\section*{Collisional electron mobility across a magnetic field}

An electric field perpendicular to a magnetic field drives two electron drifts in a gas: one antiparallel to the electric field, and a Hall drift along $\mathbf E\times\mathbf B$. Both are derived here for a collision frequency that does not depend on the electron speed.

\subsection*{1. Premises and conventions}

SI units are used throughout.
\begin{itemize}
\item[P1.] Electrons are classical, nonrelativistic particles of mass $m$ and charge $-e$, with $e>0$.
\item[P2.] The fields $\mathbf E$ and $\mathbf B$ are uniform and constant. $\mathbf E$ is the total electric field in the rest frame of the gas. The axes are right-handed, with $\mathbf B=B\mathbf b$, $\mathbf b=\hat{\mathbf z}$ and $B>0$.
\item[P3.] The electron population is spatially uniform, with constant density $n$ and finite mean energy. No electrons are created or lost.
\item[P4.] The gas consists of atoms of mass $M$ and uniform density $n_g$. It stays Maxwellian at temperature $T_g$, with zero mean velocity.
\item[P5.] Electrons collide with atoms in instantaneous, elastic, binary events. The velocities of the partners are uncorrelated before a collision. The differential cross section $d\sigma/d\Omega$ is a function of the relative speed $g$ and the scattering angle $\chi$. The model contains no other collisions.
\item[P6.] The rate coefficient for momentum transfer,
\begin{equation}
K=g\,\sigma_m(g),\qquad \sigma_m(g)=\int(1-\cos\chi)\,\frac{d\sigma}{d\Omega}\,d\Omega ,
\label{eq:K}
\end{equation}
is positive and independent of $g$.
\end{itemize}
Angle brackets denote averages over electrons and atoms. The drift velocity is $\mathbf u=\langle\mathbf v\rangle$. The subscripts $\parallel$ and $\perp$ refer to $\mathbf b$. Mobilities are defined as positive numbers, so the sign of the charge appears explicitly.

\subsection*{2. Friction from collisions}

Take an electron of velocity $\mathbf v$ and an atom of velocity $\mathbf w$. With the relative velocity $\mathbf g=\mathbf v-\mathbf w$ and the centre-of-mass velocity $\mathbf V$,
\begin{equation}
\mathbf V=\frac{m\mathbf v+M\mathbf w}{m+M},\qquad
\mathbf v=\mathbf V+\frac{M}{m+M}\,\mathbf g .
\label{eq:cm}
\end{equation}
Momentum conservation keeps $\mathbf V$ fixed. Energy conservation keeps $|\mathbf g|$ fixed. A collision therefore rotates $\mathbf g$ through $\chi$ into $\mathbf g'$, and
\begin{equation}
\Delta\mathbf v=\frac{M}{m+M}\,(\mathbf g'-\mathbf g).
\label{eq:dv}
\end{equation}
By P5 all azimuths about $\mathbf g$ are equally likely. The part of $\mathbf g'$ normal to $\mathbf g$ averages to zero, and $\mathbf g'-\mathbf g$ averages to $-(1-\cos\chi)\,\mathbf g$. Collisions into the solid angle $d\Omega$ occur at the rate $n_g g\,(d\sigma/d\Omega)\,d\Omega$. Summing over angles with \eqref{eq:K},
\begin{equation}
n_g g\int(\mathbf g'-\mathbf g)\,\frac{d\sigma}{d\Omega}\,d\Omega=-n_gK\,\mathbf g .
\label{eq:dg}
\end{equation}
Now average over both populations. By P6 the factor $K$ comes out of the average, and by P4 $\langle\mathbf g\rangle=\mathbf u$. Hence
\begin{equation}
\left(\frac{d\mathbf u}{dt}\right)_{\rm coll}=-\nu\,\mathbf u,\qquad
\nu=\frac{M}{m+M}\,n_gK .
\label{eq:nu}
\end{equation}
This defines the constant momentum-transfer collision frequency $\nu$. No form of the electron velocity distribution has been assumed.

\subsection*{3. Equation for the drift}

Between collisions each electron obeys
\begin{equation}
\frac{d\mathbf v}{dt}=-\frac{e}{m}\,(\mathbf E+\mathbf v\times\mathbf B).
\label{eq:lorentz}
\end{equation}
The right side is linear in $\mathbf v$ and the fields are the same for all electrons, so averaging replaces $\mathbf v$ by $\mathbf u$. By P3 there is no pressure gradient, no convective term and no momentum source from new electrons. Adding \eqref{eq:nu} gives a closed equation:
\begin{equation}
\frac{d\mathbf u}{dt}=-\frac{e}{m}\,(\mathbf E+\mathbf u\times\mathbf B)-\nu\,\mathbf u .
\label{eq:mom}
\end{equation}
Define the cyclotron frequency (an angular frequency), the unmagnetized mobility and the Hall parameter:
\begin{equation}
\omega_c=\frac{eB}{m},\qquad \mu_0=\frac{e}{m\nu},\qquad
\beta=\frac{\omega_c}{\nu}=\mu_0B .
\label{eq:defs}
\end{equation}
Since $\mathbf u\times\mathbf b=(u_y,-u_x,0)$, the components of \eqref{eq:mom} are
\begin{align}
\dot u_x&=-\frac{e}{m}E_x-\omega_cu_y-\nu u_x, \label{eq:x}\\
\dot u_y&=-\frac{e}{m}E_y+\omega_cu_x-\nu u_y, \label{eq:y}\\
\dot u_z&=-\frac{e}{m}E_z-\nu u_z. \label{eq:z}
\end{align}

\subsection*{4. Steady solution}

Set the time derivatives to zero. Equation \eqref{eq:z} gives $u_z=-\mu_0E_z$: the mobility along $\mathbf B$ is independent of $B$. Dividing \eqref{eq:x} and \eqref{eq:y} by $\nu$,
\begin{equation}
\begin{pmatrix}1&\beta\\-\beta&1\end{pmatrix}
\begin{pmatrix}u_x\\u_y\end{pmatrix}
=-\mu_0\begin{pmatrix}E_x\\E_y\end{pmatrix}.
\label{eq:system}
\end{equation}
The determinant $1+\beta^2$ is positive, so the solution is unique:
\begin{equation}
\begin{pmatrix}u_x\\u_y\end{pmatrix}
=-\frac{\mu_0}{1+\beta^2}
\begin{pmatrix}1&-\beta\\ \beta&1\end{pmatrix}
\begin{pmatrix}E_x\\E_y\end{pmatrix}.
\label{eq:inverse}
\end{equation}
With $\mathbf E\times\mathbf b=(E_y,-E_x,0)$, the three components combine into
\begin{equation}
\mathbf u=-\mu_0\mathbf E_\parallel-\mu_\perp\mathbf E_\perp+\mu_H\,\mathbf E\times\mathbf b ,
\label{eq:drift}
\end{equation}
where the cross-field mobility and the Hall mobility are
\begin{equation}
\boxed{\;\mu_\perp=\frac{e}{m\nu}\,\frac{1}{1+\omega_c^2/\nu^2},\qquad
\mu_H=\frac{\omega_c}{\nu}\,\mu_\perp\;}
\label{eq:result}
\end{equation}
The magnetic field reduces the mobility along $\mathbf E_\perp$ by the factor $1+\beta^2$. The drift $\mu_\perp E_\perp$ is antiparallel to $\mathbf E_\perp$. The Hall drift $\mu_HE_\perp$ points along $\mathbf E\times\mathbf B$ and is $\omega_c/\nu$ times as large.

The two drifts are orthogonal. The angle $\theta_H$ between $\mathbf u_\perp$ and $-\mathbf E_\perp$, and the total perpendicular drift speed, therefore follow from
\begin{equation}
\tan\theta_H=\beta,\qquad
|\mathbf u_\perp|=\frac{\mu_0E_\perp}{\sqrt{1+\beta^2}} .
\label{eq:angle}
\end{equation}
These results hold for any value of $\beta$ under P1--P6.

\subsection*{5. Approach to the steady state}

Put $U=u_x+iu_y$ and $\mathcal E=E_x+iE_y$. Adding $i$ times \eqref{eq:y} to \eqref{eq:x} gives
\begin{equation}
\dot U=-\frac{e}{m}\,\mathcal E-(\nu-i\omega_c)\,U .
\label{eq:complex}
\end{equation}
The constant solution is
\begin{equation}
U_s=-\frac{e\,\mathcal E}{m(\nu-i\omega_c)}=-(\mu_\perp+i\mu_H)\,\mathcal E ,
\label{eq:Us}
\end{equation}
which is \eqref{eq:inverse} in complex form. The difference $U-U_s$ obeys the homogeneous equation, so
\begin{equation}
U(t)=U_s+\bigl[U(0)-U_s\bigr]\exp(-\nu t)\exp(i\omega_ct).
\label{eq:transient}
\end{equation}
The transient rotates from $x$ towards $y$ at the rate $\omega_c$ and decays at the rate $\nu$. By \eqref{eq:z} the parallel transient decays at the same rate. Every initial drift thus relaxes to \eqref{eq:drift} with the time constant $1/\nu$, whatever the value of $B$.

\subsection*{6. Dependence on field and collision frequency}

Using $\mu_0=\beta/B$, rewrite \eqref{eq:result} as
\begin{equation}
\mu_\perp=\frac1B\,\frac{\beta}{1+\beta^2},\qquad
\mu_H=\frac1B\,\frac{\beta^2}{1+\beta^2}.
\label{eq:Bform}
\end{equation}
For $\beta\to0$ at fixed $\nu$, $\mu_\perp\to\mu_0$ and $\theta_H\to0$. For large $\beta$ the convenient forms are
\begin{equation}
\mu_\perp=\frac{m\nu}{eB^2}\,\frac{1}{1+\beta^{-2}},\qquad
\mu_HE_\perp=\frac{E_\perp}{B}\,\frac{1}{1+\beta^{-2}} .
\label{eq:strong}
\end{equation}
The strong-field expressions $m\nu/(eB^2)$ and $E_\perp/B$ exceed the full results by the fraction $\beta^{-2}$. As $\nu\to0$ at fixed $B$, the drift along $\mathbf E_\perp$ vanishes and the Hall drift tends to $\mathbf E\times\mathbf B/B^2$.

Logarithmic differentiation of \eqref{eq:result} gives
\begin{equation}
\frac{\partial\ln\mu_\perp}{\partial\ln\nu}=\frac{\beta^2-1}{\beta^2+1},\qquad
\frac{\partial\ln\mu_\perp}{\partial\ln B}=-\frac{2\beta^2}{1+\beta^2}.
\label{eq:slopes}
\end{equation}
Raising $B$ lowers $\mu_\perp$ at every $\beta$. Raising $\nu$ lowers $\mu_\perp$ when $\beta<1$ and raises it when $\beta>1$. At fixed $B$ the mobility therefore peaks at $\nu=\omega_c$, where \eqref{eq:Bform} gives
\begin{equation}
\mu_{\perp,\max}=\frac{1}{2B}.
\label{eq:max}
\end{equation}

\subsection*{7. The same result from free flights}

For this section take isotropic scattering and $m/M\to0$. Then $\sigma_m$ equals the total cross section, and each electron collides at the rate $\nu$ regardless of its velocity. The probability of no collision during the last interval $s$ is $\exp(-\nu s)$. In the steady state the time $s$ since the last collision thus has the probability density $\nu\exp(-\nu s)$.

Isotropy makes the mean velocity zero just after a collision. Choose $\mathbf E=E\hat{\mathbf x}$. The mean velocity $\bar{\mathbf v}(s)$ of the electrons that have flown for a time $s$ solves \eqref{eq:lorentz} with $\bar{\mathbf v}(0)=0$:
\begin{equation}
\bar v_x=-\frac EB\,\sin\omega_cs,\qquad
\bar v_y=-\frac EB\,(1-\cos\omega_cs).
\label{eq:flight}
\end{equation}
The averages over $s$ are the imaginary and real parts of
\begin{equation}
\int_0^\infty\nu\exp(-\nu s)\exp(i\omega_cs)\,ds
=\frac{\nu}{\nu-i\omega_c}=\frac{1+i\beta}{1+\beta^2}.
\label{eq:laplace}
\end{equation}
Hence
\begin{equation}
u_x=-\frac EB\,\frac{\beta}{1+\beta^2},\qquad
u_y=-\frac EB\,\frac{\beta^2}{1+\beta^2},
\label{eq:flightmean}
\end{equation}
in agreement with \eqref{eq:Bform}, since $\mathbf E\times\mathbf b=-E\hat{\mathbf y}$.

Equation \eqref{eq:flight} shows the origin of the reduction. The magnetic force reverses $\bar v_x$ every half period, so a complete gyration gives no displacement along $\mathbf E$. A net drift remains because the weight $\exp(-\nu s)$ favours the first half of each period over the second.

\subsection*{8. Steps of the guiding centre}

Return to the general premises. Define the guiding centre of an electron at position $\mathbf r$ by
\begin{equation}
\mathbf R=\mathbf r_\perp-\frac{\mathbf v\times\mathbf b}{\omega_c}.
\label{eq:gc}
\end{equation}
Differentiate, insert \eqref{eq:lorentz} and use $(\mathbf v\times\mathbf b)\times\mathbf b=-\mathbf v_\perp$. The terms in $\mathbf v_\perp$ cancel, leaving $\dot{\mathbf R}=\mathbf E\times\mathbf b/B$ between collisions. This motion has no component along $\mathbf E$.

A collision leaves $\mathbf r$ unchanged and shifts $\mathbf R$ by $-\Delta\mathbf v\times\mathbf b/\omega_c$. By \eqref{eq:nu} these steps add up to a mean velocity $\mathbf u\times\mathbf b/\beta$. In the steady state $\langle\mathbf R-\mathbf r_\perp\rangle$ is constant, so guiding centres and electrons have the same mean perpendicular velocity:
\begin{equation}
\mathbf u_\perp=\frac{\mathbf E\times\mathbf b}{B}+\frac{\mathbf u\times\mathbf b}{\beta}.
\label{eq:gcdrift}
\end{equation}
Insert \eqref{eq:drift} and compare the coefficients of $\mathbf E_\perp$ and of $\mathbf E\times\mathbf b$:
\begin{equation}
\mu_\perp=\frac{\mu_H}{\beta},\qquad \mu_H=\frac1B-\frac{\mu_\perp}{\beta}.
\label{eq:pair}
\end{equation}
The solution of this pair is again \eqref{eq:Bform}. The whole steady drift along $\mathbf E_\perp$ is thus carried by collisional steps, whose mean component along $\mathbf E_\perp$ is set by the friction on the Hall drift.

\subsection*{9. Closed and blocked Hall drift}

Let $E_x$ be imposed. The response along $x$ depends on the condition in the $y$ direction.

\emph{Closed path.} Let the system be periodic in $y$ with period $L$, and let $\mathbf E$ derive from a single-valued potential. The line integral of $\mathbf E$ over one period vanishes, so $E_yL=0$. Then \eqref{eq:inverse} gives
\begin{equation}
u_x=-\mu_\perp E_x,\qquad u_y=\beta u_x .
\label{eq:closed}
\end{equation}

\emph{Blocked path.} Impose $u_y=0$ instead and leave $E_y$ free. The two rows of \eqref{eq:system} give
\begin{equation}
u_x=-\mu_0E_x,\qquad E_y=-\beta E_x .
\label{eq:blocked}
\end{equation}
The force of the Hall field $E_y$ cancels the magnetic force, and the ratio $|u_x/E_x|$ returns to $\mu_0$. At equal $n$ and $E_x$, the electron current density $j_x=-enu_x$ is smaller on the closed path than on the blocked one by the factor $1+\beta^2$.

\subsection*{10. Power and mean energy}

Take the scalar product of the steady form of \eqref{eq:mom} with $m\mathbf u$. The magnetic term drops out, and the power absorbed per electron is
\begin{equation}
P=-e\,\mathbf E\cdot\mathbf u=m\nu|\mathbf u|^2
=e\,(\mu_0E_\parallel^2+\mu_\perp E_\perp^2).
\label{eq:power}
\end{equation}
Heating by a given perpendicular field is reduced by the same factor as the mobility.

By \eqref{eq:cm} and $|\mathbf g'|=|\mathbf g|$, a collision changes the electron energy by $[mM/(m+M)]\,\mathbf V\cdot(\mathbf g'-\mathbf g)$. By \eqref{eq:dg} the mean rate of change is $-m\nu\langle\mathbf V\cdot\mathbf g\rangle$, where
\begin{equation}
\mathbf V\cdot\mathbf g=\frac{mv^2-Mw^2+(M-m)\,\mathbf v\cdot\mathbf w}{m+M}.
\label{eq:Vg}
\end{equation}
P4 and P5 give $\langle\mathbf v\cdot\mathbf w\rangle=0$ and $M\langle w^2\rangle=3k_BT_g$, with $k_B$ the Boltzmann constant. The mean energy $\varepsilon=m\langle v^2\rangle/2$ therefore obeys
\begin{equation}
\dot\varepsilon=-e\,\mathbf E\cdot\mathbf u-\frac{\varepsilon-\tfrac32k_BT_g}{\tau_\varepsilon},\qquad
\tau_\varepsilon=\frac{m+M}{2m\nu}.
\label{eq:energy}
\end{equation}
With \eqref{eq:power}, its steady value is
\begin{equation}
\varepsilon=\tfrac32k_BT_g+\tfrac12(m+M)\,|\mathbf u|^2 .
\label{eq:eps}
\end{equation}
Premise P1 requires $\varepsilon\ll mc^2$, with $c$ the speed of light. Since $\nu$ does not depend on $\varepsilon$, the drift relaxes according to \eqref{eq:transient} even while the energy is still changing.

\subsection*{11. Illustration: an argon magnetron}

Model the drift track of a magnetron as the closed path of Section 9. The $x$ axis is normal to the target and points towards it, $\mathbf B$ is parallel to the target, and $y$ runs along the track. The process gas is argon, $M=39.95$ amu, at $p=0.5$ Pa, and $B=30$ mT.

Assume a gas temperature $T_g=300$ K, a rate coefficient $K=1 \times 10^{-13}\ \mathrm{m^3\,s^{-1}}$ and a field $E_x=100$ V/m, with $E_z=0$. These three values are model parameters, and the results below belong to the model.

The ideal-gas law, \eqref{eq:nu} and \eqref{eq:defs} give
\begin{align*}
n_g&=p/(k_BT_g)=1.21 \times 10^{20}\ \mathrm{m^{-3}},\\
\nu&=1.21 \times 10^{7}\ \mathrm{s^{-1}},\\
\omega_c&=5.28 \times 10^{9}\ \mathrm{rad\,s^{-1}},\\
\beta&=437.
\end{align*}
The mobilities follow from \eqref{eq:defs} and \eqref{eq:result}:
\begin{align*}
\mu_0&=1.46 \times 10^{4}\ \mathrm{m^2\,V^{-1}\,s^{-1}},\\
\mu_\perp&=0.0763\ \mathrm{m^2\,V^{-1}\,s^{-1}},\\
\mu_H&=33.3\ \mathrm{m^2\,V^{-1}\,s^{-1}}.
\end{align*}
The strong-field expressions in \eqref{eq:strong} exceed the full results by the fraction $\beta^{-2}=5.2 \times 10^{-6}$. Doubling the pressure multiplies $\mu_\perp$ by $2.00$; doubling $B$ multiplies it by $0.250$. At the same $B$ and $T_g$, the maximum \eqref{eq:max} lies at $p=219$ Pa.

The cross-field mobility $\mu_\perp$ rises in proportion to the pressure, peaks where it crosses the Hall mobility $\mu_H$ at $\nu=\omega_c$, and then joins the falling unmagnetized mobility $\mu_0$, as the figure shows for $B=30$ mT, $T_g=300$ K and the assumed $K$. The Hall mobility stays near $1/B=33.3\ \mathrm{m^2\,V^{-1}\,s^{-1}}$ well below the crossing and falls as $p^{-2}$ well above it. The magnetron, at $p=0.5$ Pa, lies far down the rising branch, where more collisions mean faster transport across the field.

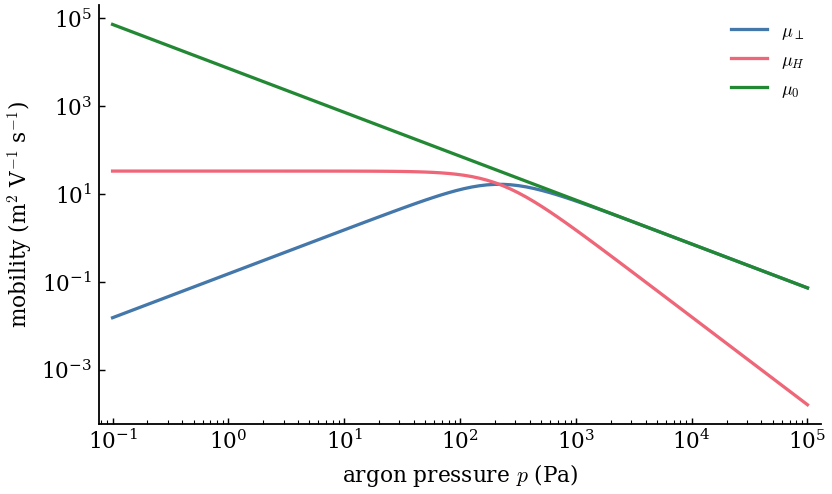

The drift settles with the time constant $1/\nu=82.8$ ns and the energy with $\tau_\varepsilon=3.02$ ms. Equation \eqref{eq:eps} gives $\varepsilon=2.34$ eV, so $\varepsilon/(mc^2)=4.6 \times 10^{-6}$, consistent with P1.

By \eqref{eq:closed} the electrons drift away from the target at $7.63$ m/s and along the track, in the direction $-\hat{\mathbf y}$, at $3330$ m/s. A mean displacement of $1$ cm across the field takes $1.31$ ms, during which the Hall drift covers $4.37$ m. The mobility across the field is smaller than the mobility along it by the factor $1+\beta^2=1.91 \times 10^{5}$.